\section*{Steady coverage and atom loss under a flux of radicals}

\noindent\textbf{The line under comment.} An atom that arrives at an empty site sticks with probability $s$. An atom that arrives at an occupied site abstracts the adsorbed atom with probability $p$, and the pair leaves as a molecule. The steady coverage is independent of the flux, and coverage and atom loss probability are
\begin{equation}
\theta_\infty=\frac{s}{s+p},\qquad \gamma_\infty=\frac{2sp}{s+p}.
\label{result}
\end{equation}

\noindent\textbf{Conventions.} The flux $\Phi$ counts all atoms that arrive per area and time, including those that are then reflected. There are $N$ sites per area, each holding at most one atom, and $\theta$ is the occupied fraction. Arrivals are independent of each other, and each one meets a single site, with equal chance for every site. Both probabilities satisfy $0<s\le 1$ and $0<p\le 1$ and depend neither on $\Phi$ nor on the occupation of other sites. An arriving atom that neither sticks nor abstracts returns to the gas as an atom. The loss probability $\gamma$ is the fraction of arriving atoms that do not return in this way. Molecules leave at once and do not react again. Up to Comment 5, an adsorbed atom can leave its site by abstraction and by no other route.

\subsection*{Comment 1. At ``sticks'' and ``abstracts''}

\noindent\textbf{Problem 1.} Derive the rate equation for $\theta$. Show that it holds for any spatial pattern of occupied sites, without the assumption that neighbours are uncorrelated.

\medskip\noindent\textbf{Solution.} Let $n_i$ be 1 if site $i$ is occupied and 0 if it is empty. The area per site is $1/N$, so site $i$ receives an atom during $dt$ with probability $\Phi\,dt/N$; two arrivals have a probability of order $dt^2$ and drop out of the derivative. Given the present value $n_i$, the possible changes are
\begin{equation}
n_i\to n_i+1:\ \frac{\Phi\,dt}{N}\,s(1-n_i),\qquad
n_i\to n_i-1:\ \frac{\Phi\,dt}{N}\,p\,n_i .
\label{events}
\end{equation}
The factor $1-n_i$ switches sticking off at an occupied site, and the factor $n_i$ switches abstraction off at an empty one. Subtract the second probability from the first and average over all histories:
\begin{equation}
\frac{d\langle n_i\rangle}{dt}=\frac{\Phi}{N}\bigl[s(1-\langle n_i\rangle)-p\langle n_i\rangle\bigr].
\label{site}
\end{equation}
Both terms are linear in $n_i$. No product $n_in_j$ occurs, so no assumption about pairs of sites enters. The mean over all sites, $\theta$, obeys the same linear equation:
\begin{equation}
\frac{d\theta}{dt}=\frac{\Phi}{N}\bigl[s(1-\theta)-p\theta\bigr].
\label{rate}
\end{equation}
If sticking needed two empty neighbours, the gain would contain $\langle(1-n_i)(1-n_j)\rangle$, and the equation for $\theta$ would not close. The closure of \eqref{rate} thus rests on the premise that one arrival tests one site.

\subsection*{Comment 2. At ``steady'' and ``independent of the flux''}

\noindent\textbf{Problem 2.} Solve \eqref{rate} for a flux that may vary in time. Where does the flux go in the steady state?

\medskip\noindent\textbf{Solution.} Replace time by the dose, the mean number of arrivals per site since the start:
\begin{equation}
D(t)=\frac1N\int_0^t\Phi(t')\,dt'.
\label{dose}
\end{equation}
Since $dD=\Phi\,dt/N$, the flux cancels from \eqref{rate}:
\begin{equation}
\frac{d\theta}{dD}=s-(s+p)\theta .
\label{doserate}
\end{equation}
The right side vanishes at $\theta_\infty=s/(s+p)$. The deviation $\delta=\theta-\theta_\infty$ obeys $d\delta/dD=-(s+p)\delta$, and therefore
\begin{equation}
\theta(D)=\theta_\infty+(\theta_0-\theta_\infty)\,e^{-(s+p)D},
\label{relax}
\end{equation}
where $\theta_0$ is the initial coverage. Every initial coverage leads to the same $\theta_\infty$, provided that the dose grows without bound.

The flux cancels because gain and loss each cost one arrival. A larger flux speeds up both in the same ratio. What it changes is the time scale: at constant flux $D=\Phi t/N$, and the relaxation time is
\begin{equation}
\tau=\frac{N}{(s+p)\Phi}.
\label{tau}
\end{equation}
A pulsed flux leads to the same coverage as a constant one of equal total dose, since \eqref{relax} contains no other trace of the pulse shape.

\subsection*{Comment 3. At the factor 2}

\noindent\textbf{Problem 3.} Compute the loss probability and the number of molecules formed per arriving atom, first at any coverage and then in the steady state. When is the first twice the second?

\medskip\noindent\textbf{Solution.} An arriving atom meets an empty site with probability $1-\theta$ and an occupied one with probability $\theta$. It is lost to the gas if it sticks, and also if it abstracts:
\begin{equation}
\gamma=s(1-\theta)+p\theta .
\label{loss}
\end{equation}
A molecule forms in the second case alone, so the yield per arriving atom is
\begin{equation}
y=p\theta .
\label{yield}
\end{equation}
The difference between atoms lost by the gas and atoms carried off in molecules is
\begin{equation}
\gamma-2y=s(1-\theta)-p\theta=\frac{d\theta}{dD}.
\label{balance}
\end{equation}
This is the conservation of atoms: what the gas loses and the molecules do not carry off stays on the surface. Hence $\gamma=2y$ holds when the coverage is steady. Insert $\theta_\infty$ and $1-\theta_\infty=p/(s+p)$ in \eqref{loss}:
\begin{equation}
\gamma_\infty=\frac{sp}{s+p}+\frac{ps}{s+p}=\frac{2sp}{s+p},\qquad y_\infty=\frac{sp}{s+p}.
\label{two}
\end{equation}
The two equal terms are the two atoms of each molecule. One was lost when it stuck, the other when it abstracted. A recombination probability defined as molecules per arriving atom is $y_\infty$; one defined as atoms lost per arriving atom is $\gamma_\infty$. The definition has to be stated, since the two differ by the factor 2.

During the approach to the steady state, \eqref{loss} gives $\gamma=s$ on an empty surface and $\gamma=p$ on a full one. For $s\ne p$ the loss probability therefore drifts with the dose, although $s$ and $p$ are constants.

\subsection*{Comment 4. At ``probability''}

\noindent\textbf{Problem 4.} Follow one site from arrival to arrival. Recover \eqref{result} without a rate equation, and explain why the coverage relaxes smoothly even if $s+p>1$.

\medskip\noindent\textbf{Solution.} A cycle starts with the site empty, runs through one sticking event and ends with one abstraction. While the site is empty, each arrival succeeds with probability $s$, so the mean number of arrivals up to and including the success is
\begin{equation}
\sum_{j=1}^{\infty}j\,s(1-s)^{j-1}=\frac1s .
\label{geom}
\end{equation}
While it is occupied, the same sum with $p$ gives $1/p$. Successive cycles are independent and have a finite mean length, so long-run averages are ratios of means per cycle. The fraction of arrivals that find the site occupied, and the fraction that is lost, are
\begin{equation}
\theta_\infty=\frac{1/p}{1/s+1/p}=\frac{s}{s+p},\qquad
\gamma_\infty=\frac{2}{1/s+1/p}=\frac{2sp}{s+p}.
\label{cycle}
\end{equation}
The loss probability is the harmonic mean of $s$ and $p$: the waiting numbers $1/s$ and $1/p$ add like resistances in series.

For the approach, let $a_n$ be the probability that the site is occupied after $n$ arrivals. Then
\begin{equation}
a_{n+1}=s(1-a_n)+(1-p)a_n,\qquad a_n=\theta_\infty+(a_0-\theta_\infty)(1-s-p)^n .
\label{chain}
\end{equation}
For $s+p>1$ the factor $1-s-p$ is negative and $a_n$ jumps from one side of $\theta_\infty$ to the other. For $s=p=1$ it does so without damping. But at a given dose the sites have not all received the same number of arrivals. Independent arrivals make $n$ Poisson distributed with mean $D$, and
\begin{equation}
\sum_{n=0}^{\infty}\frac{e^{-D}D^n}{n!}(1-s-p)^n=e^{-D}e^{(1-s-p)D}=e^{-(s+p)D}.
\label{poisson}
\end{equation}
This is the decay factor of \eqref{relax}. The spread in the number of arrivals turns the alternation into a monotonic decay.

\subsection*{Comment 5. At ``atom loss probability'' as a measured quantity}

\noindent\textbf{Problem 5.} Bound $\gamma_\infty$ by the smaller of the two probabilities. Can a steady loss reading determine $s$ and $p$? If not, which second reading suffices?

\medskip\noindent\textbf{Solution.} Let $m$ be the smaller and $M$ the larger of $s$ and $p$. Then $\gamma_\infty=2m\,M/(m+M)$, and $M/(m+M)$ is at least $1/2$ and less than 1. Thus
\begin{equation}
m\le\gamma_\infty<2m .
\label{bounds}
\end{equation}
The slower step fixes the loss to within a factor 2. An exchange of $s$ and $p$ leaves $\gamma_\infty$ unchanged but turns $\theta_\infty$ into $1-\theta_\infty$. One reading of $\gamma_\infty$ therefore cannot tell a nearly full surface from a nearly empty one.

Take as second reading the initial loss on a fully covered surface, which by \eqref{loss} equals $p$. Solve $\gamma_\infty(s+p)=2sp$ for $s$:
\begin{equation}
s=\frac{p\,\gamma_\infty}{2p-\gamma_\infty}.
\label{invert}
\end{equation}
The denominator is positive, since $2p-\gamma_\infty=2p^2/(s+p)$. At fixed $p$, a small relative error in $\gamma_\infty$ is passed on to $s$ with the factor
\begin{equation}
\frac{\gamma_\infty}{s}\frac{\partial s}{\partial\gamma_\infty}
=\frac{2p}{2p-\gamma_\infty}=\frac{s+p}{p}.
\label{error}
\end{equation}
The factor grows with $s/p$: when sticking is much more probable than abstraction, the steady loss says little about sticking.

\subsection*{Comment 6. At ``independent of the flux'', a second time}

\noindent\textbf{Problem 6.} Let each adsorbed atom also desorb as an atom at a rate $k$ that does not depend on the flux. Find the steady coverage and the net loss probability.

\medskip\noindent\textbf{Solution.} Per arriving atom, $kN\theta/\Phi$ atoms desorb. With $\kappa=kN/\Phi$ the steady balance reads
\begin{equation}
s(1-\theta)=(p+\kappa)\theta,\qquad \theta=\frac{s}{s+p+\kappa}.
\label{desorb}
\end{equation}
Desorbed atoms return to the gas as atoms and must be subtracted from the loss:
\begin{equation}
\gamma_{\rm net}=s(1-\theta)+p\theta-\kappa\theta=2p\theta=\frac{2sp}{s+p+\kappa}.
\label{net}
\end{equation}
Coverage and net loss now depend on the flux through $\kappa$, because desorption proceeds without an arrival. Both are reduced by the same fraction $\kappa/(s+p+\kappa)$. For this fraction to stay below $\varepsilon$, the desorption rate must satisfy
\begin{equation}
k<\frac{\varepsilon}{1-\varepsilon}\,\frac{(s+p)\Phi}{N}.
\label{kmax}
\end{equation}
The right side is $\varepsilon/(1-\varepsilon)$ divided by the relaxation time \eqref{tau}. As $\Phi$ grows at fixed $k$, $\kappa$ tends to zero and \eqref{result} returns.

\subsection*{Comment 7. At ``the'' surface}

\noindent\textbf{Problem 7.} A surface consists of two kinds of sites, without exchange of adsorbed atoms between them and without desorption. A fraction $w$ of the arrivals meets sites with $s_1,p_1$, the rest meets sites with $s_2,p_2$. May one put the mean probabilities $\bar s$ and $\bar p$ into \eqref{result}?

\medskip\noindent\textbf{Solution.} Each kind reaches its own steady state, and the true loss is $\bar\gamma=w\gamma_1+(1-w)\gamma_2$. Write $a=s+p$ and $d=s-p$. Since $4sp=a^2-d^2$,
\begin{equation}
\frac{2sp}{s+p}=\frac a2-\frac{d^2}{2a}.
\label{ad}
\end{equation}
The first term is linear and drops out of the difference between the formula with mean probabilities and the true loss. The second term, brought to a common denominator, leaves a square. With $d_1a_2-d_2a_1=2(s_1p_2-s_2p_1)$ one finds
\begin{equation}
\frac{2\bar s\bar p}{\bar s+\bar p}-\bar\gamma
=\frac{2w(1-w)(s_1p_2-s_2p_1)^2}{(s_1+p_1)(s_2+p_2)(\bar s+\bar p)}\ \ge 0 .
\label{patch}
\end{equation}
Mean probabilities overestimate the loss unless $s_1/p_1=s_2/p_2$, that is, unless both kinds have the same steady coverage. A case with $w=1/2$, $s_1=p_2=A$ and $p_1=s_2=B$ shows how the error can hide. The mean coverage is $1/2$, as the formula with mean probabilities predicts. The true loss is the harmonic mean $2AB/(A+B)$, while the formula returns the arithmetic mean $(A+B)/2$.

A flux that varies from place to place does no such harm. If $s$ and $p$ are uniform, every place has the same $\theta_\infty$ and the same $\gamma_\infty$, and so has the whole surface.

\subsection*{Comment 8. At the use of the result: Cl atoms on chlorinated Si(111)}

\noindent\textbf{Problem 8.} A model of a chlorinated Si(111) face starts with every site occupied by one Cl atom. It has an assumed site density of 8 × 10¹⁴ cm$^{-2}$, an assumed sticking probability $s=$ 0.5 at an empty site and an assumed abstraction probability $p=$ 0.02 at an occupied one. The incoming Cl atoms, of mass 35.45 amu, are drawn from a Maxwell distribution at 300 K with density 10¹³ cm$^{-3}$. Abstraction releases Cl$_2$; no Si is removed and no Cl desorbs thermally. Find the steady coverage, the loss probability, the Cl$_2$ flux and the time to settle. Repeat for a gas density of 10¹⁴ cm$^{-3}$.

\medskip\noindent\textbf{Solution.} \emph{Arrival.} For a Maxwell distribution the one-way flux is
\begin{equation}
\Phi=\frac{n\bar v}{4},\qquad \bar v=\sqrt{\frac{8k_{\rm B}T}{\pi m}},
\label{flux}
\end{equation}
with gas density $n$ and atomic mass $m$. The mean speed is 423 m/s and the flux is 1.06 × 10¹⁷ cm$^{-2}$\,s$^{-1}$, so that each site receives 132 atoms per second.

\emph{Steady state.} Equation \eqref{result} gives $\theta_\infty=$ 0.9615 and $\gamma_\infty=$ 0.0385. The initial loss on the full surface is $p=$ 0.02. The loss thus rises by the factor $2s/(s+p)=$ 1.92 while the fraction of empty sites rises from zero to 0.0385. These few empty sites matter because $s$ exceeds $p$: in the steady state they take up as many atoms as abstraction consumes at all the occupied sites.

\emph{Atom count.} On the way from the full surface to the steady state, the molecules carry off more Cl than the gas loses. By \eqref{balance} the excess is $N(1-\theta_\infty)=$ 3.08 × 10¹³ cm$^{-2}$. Afterwards the surface gives up no further net Cl, and the Cl$_2$ flux is $\Phi\gamma_\infty/2$.

\emph{Time.} The excess coverage $\theta-\theta_\infty$ falls to the fraction $\varepsilon=$ 0.01 of its initial value after $t_\varepsilon=\tau\ln(1/\varepsilon)$, by \eqref{relax} and \eqref{tau}. The two gas densities compare as follows.

\begin{center}
\begin{tabular}{lcc}
\hline
$n$ (cm$^{-3}$) & 10¹³ & 10¹⁴\\
\hline
$\theta_\infty$ & 0.9615 & 0.9615\\
$\gamma_\infty$ & 0.0385 & 0.0385\\
Cl$_2$ flux (cm$^{-2}$\,s$^{-1}$) & 2.04 × 10¹⁵ & 2.04 × 10¹⁶\\
$\tau$ (ms) & 14.5 & 1.45\\
$t_\varepsilon$ (ms) & 67.0 & 6.70\\
\hline
\end{tabular}
\end{center}

\noindent The denser gas leaves coverage and loss probability unchanged. It raises the Cl$_2$ flux and shortens the times in proportion to the density.

\emph{Desorption allowed by the model.} If thermal desorption of Cl atoms is admitted, \eqref{kmax} with the same $\varepsilon$ limits its rate to 0.695 s$^{-1}$ at the lower gas density. Below this rate, coverage and net loss stay within the fraction $\varepsilon$ of the values in the table.

\emph{What the loss reveals.} The error factor \eqref{error} is 26. Suppose that $p$ is known and that the reading of $\gamma_\infty$ is too high by the fraction 0.01. Equation \eqref{invert} then returns $s=$ 0.673 in place of 0.5. For this model surface the steady loss is a measure of abstraction, and sticking can be found from the uptake of an initially empty surface, where \eqref{loss} gives $\gamma=s$.

How much does the steady loss still reveal about sticking when $s$ is much larger than $p$? The plot shows $\gamma_\infty$ from \eqref{result} against $s$, with $p=$ 0.02 held fixed. The curve climbs steeply at small $s$, but at the model value $s=$ 0.5 it is nearly flat and lies just below the bound $2p=$ 0.04, so that a small error in the loss becomes a large one in $s$.

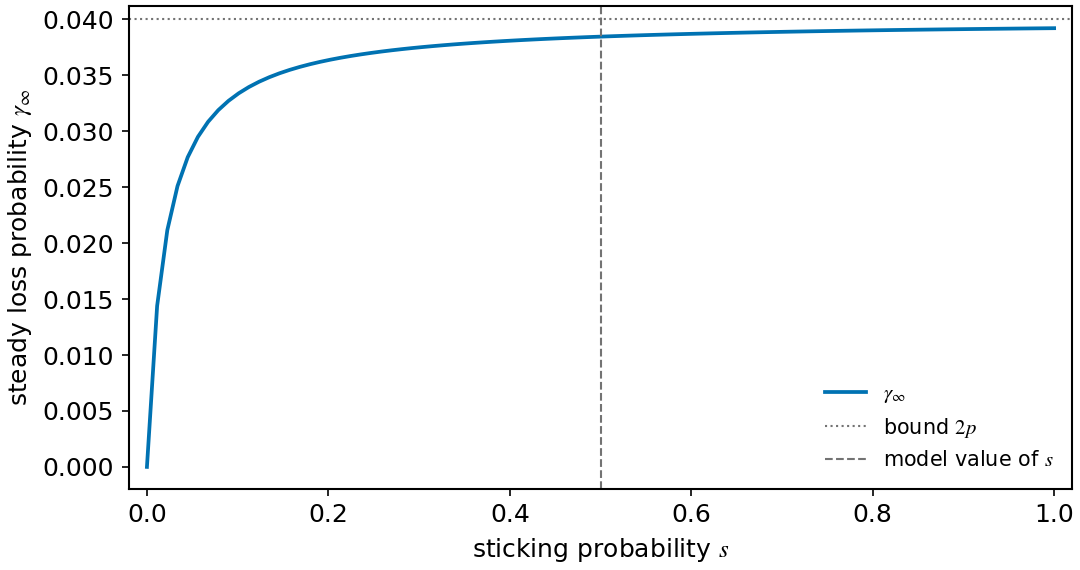

